\section*{Does adsorbate expansion matter for the isosteric heat of BCl$_3$ on carbon?}

I want the heat released as boron trichloride fills a dry bed of microporous carbon, and I am checking one assumption: that the adsorbate does not expand on heating. My model is reversible physisorption, with no chemical reaction, at a temperature where bulk liquid and vapour can coexist.

\subsection*{Where the assumption enters}

Let $W$ be the adsorbed volume per mass of carbon, $W_0$ its limiting value, $p_s(T)$ the saturation pressure and $E$ the characteristic energy. The Dubinin--Radushkevich isotherm is
\begin{equation}
W=W_0\,e^{-(A/E)^2},\qquad A=RT\ln\frac{p_s}{p},
\end{equation}
with $W_0$ and $E$ independent of $T$. For $0<W<W_0$ I write $L=\ln(W_0/W)$, so that $A=E\sqrt{L}$.

I count released heat as positive. For an ideal vapour, with the condensed-phase molar volumes neglected beside that of the vapour,
\begin{equation}
q_{st}=RT^2\left(\frac{\partial\ln p}{\partial T}\right)_{n},\qquad
\Delta H_{vap}=RT^2\,\frac{d\ln p_s}{dT},
\end{equation}
where $n$ is the adsorbed amount per mass of carbon. Inserting $\ln p=\ln p_s-A/(RT)$ gives
\begin{equation}
q_{st}=\Delta H_{vap}+A-T\left(\frac{\partial A}{\partial T}\right)_{n}.
\label{eq:general}
\end{equation}

The isotherm fixes $A$ at constant $W$, but the heat is defined at constant $n$. If the adsorbate does not expand, the two paths coincide, the last term vanishes, and
\begin{equation}
q_{st}^{(0)}=\Delta H_{vap}+E\sqrt{L}.
\end{equation}
This falls steadily with loading, so earlier gas releases more heat per mole than later gas.

\subsection*{Dropping it}

Now I let the molar density $\rho$ of the adsorbate depend on temperature alone, with expansion coefficient $\alpha=-d\ln\rho/dT>0$. Since $n=\rho W$, holding $n$ fixed means that $W$ grows on heating:
\begin{equation}
\left(\frac{\partial\ln W}{\partial T}\right)_{n}=\alpha .
\end{equation}
Differentiating $\ln W=\ln W_0-A^2/E^2$ along this path gives
\begin{equation}
-\frac{2A}{E^2}\left(\frac{\partial A}{\partial T}\right)_{n}=\alpha
\quad\Longrightarrow\quad
\left(\frac{\partial A}{\partial T}\right)_{n}=-\frac{\alpha E^2}{2A}.
\end{equation}
Equation~(\ref{eq:general}) then becomes
\begin{equation}
q_{st}=\Delta H_{vap}+E\sqrt{L}+\delta,\qquad
\delta=\frac{\alpha T E}{2\sqrt{L}} .
\label{eq:corrected}
\end{equation}

The correction is positive and linear in $\alpha$; under these premises there are no higher powers. Its ratio to the term $E\sqrt L$ is $\alpha T/(2L)$, which grows as the pores fill. Near $W_0$ the isotherm is flat in $A$, so a small rise in $W$ requires a large drop in $A$.

Setting $dq_{st}/dL=0$ gives a minimum at
\begin{equation}
L_*=\frac{\alpha T}{2},\qquad
\frac{W_*}{W_0}=e^{-\alpha T/2},\qquad
q_{st,*}=\Delta H_{vap}+E\sqrt{2\alpha T}.
\end{equation}
Below $W_*$ the heat falls with loading, as before. Above it, the heat rises. The statement that earlier gas releases more heat therefore survives for comparisons made below $W_*$, but not over the whole filling range.

\subsection*{Size for the BCl$_3$ bed}

I take $T=$ 298 K and assume $E=$ 12 kJ/mol, $\alpha=$ 0.0015 K$^{-1}$ and $\Delta H_{vap}=$ 25 kJ/mol. These are model parameters, so the heats below belong to the model bed. Energies in the table are in kJ/mol.

\begin{center}
\begin{tabular}{ccccc}
$W/W_0$ & $E\sqrt L$ & $\delta$ & $q_{st}$ & $\delta/q_{st}$ (\%)\\
\hline
0.1 & 18.2 & 1.77 & 45.0 & 3.93\\
0.5 & 9.99 & 3.22 & 38.2 & 8.43\\
0.9 & 3.90 & 8.26 & 37.2 & 22.2
\end{tabular}
\end{center}

In the last row the correction exceeds the term it corrects. The minimum lies at $W_*/W_0=$ 0.800, where $q_{st,*}=$ 36.3 kJ/mol.

Equation~(\ref{eq:corrected}) also gives equal heats at two loadings whose logarithms satisfy $L_1L_2=(\alpha T/2)^2$. The partner of $W/W_0=$ 0.1 is $W/W_0=$ 0.979. Gas adsorbed beyond that second loading releases more heat per mole than gas adsorbed at the first.

With expansion the heat passes through a minimum and then climbs steeply towards full pores, whereas without expansion it falls throughout. The curves give $q_{st}$ and $q_{st}^{(0)}$ against $W/W_0$ for the model bed, with $T=$ 298 K, $E=$ 12 kJ/mol, $\Delta H_{vap}=$ 25 kJ/mol and, where expansion is included, $\alpha=$ 0.0015 K$^{-1}$. The horizontal line meets the curve with expansion at the two partner loadings, one on each side of the minimum.

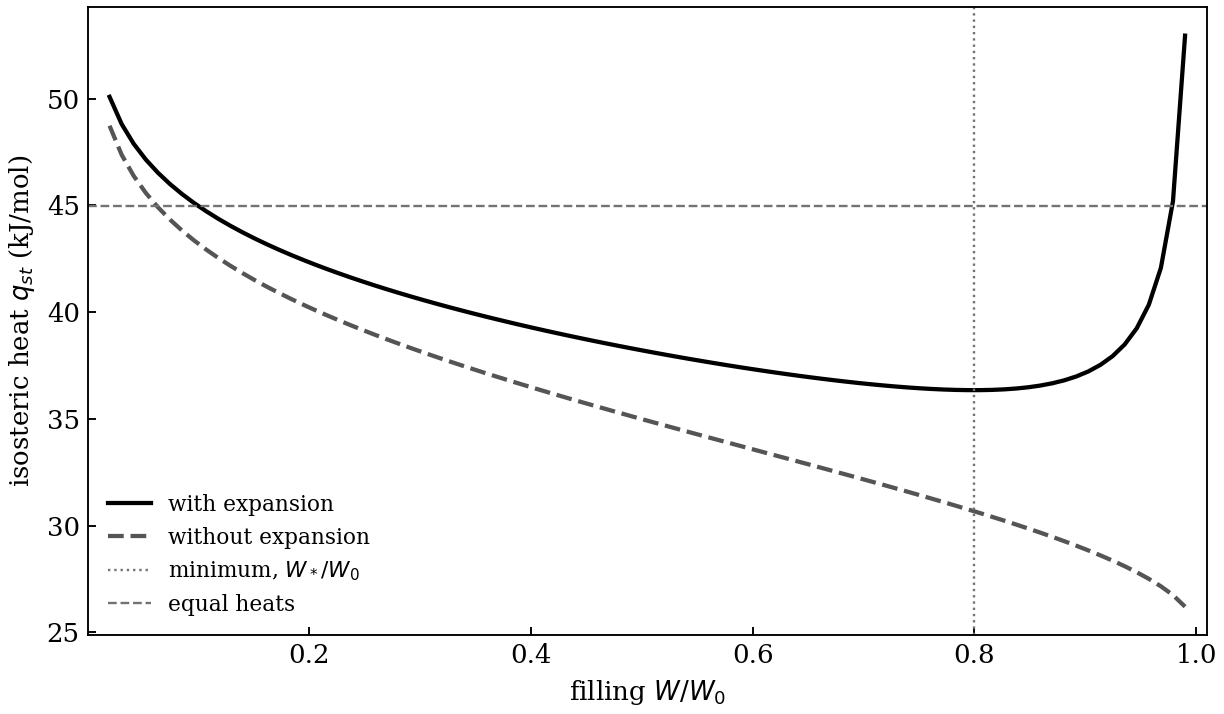

For the heat load of the whole bed I average over filling at constant $T$, where $n$ is proportional to $W$. With $\theta=W/W_0=e^{-L}$,
\begin{equation}
\int_0^1\sqrt{L}\,d\theta=\frac{\sqrt\pi}{2},\qquad
\int_0^1\frac{d\theta}{\sqrt{L}}=\sqrt\pi ,
\end{equation}
and hence
\begin{equation}
\bar q_{st}=\Delta H_{vap}+\frac{\sqrt\pi}{2}\,E\,(1+\alpha T).
\end{equation}
The divergence of $\delta$ at full pores is thus integrable. Expansion adds 4.75 kJ/mol to the mean, bringing it to 40.4 kJ/mol. Leaving expansion out would understate the model bed's total isosteric heat by 11.8 \%.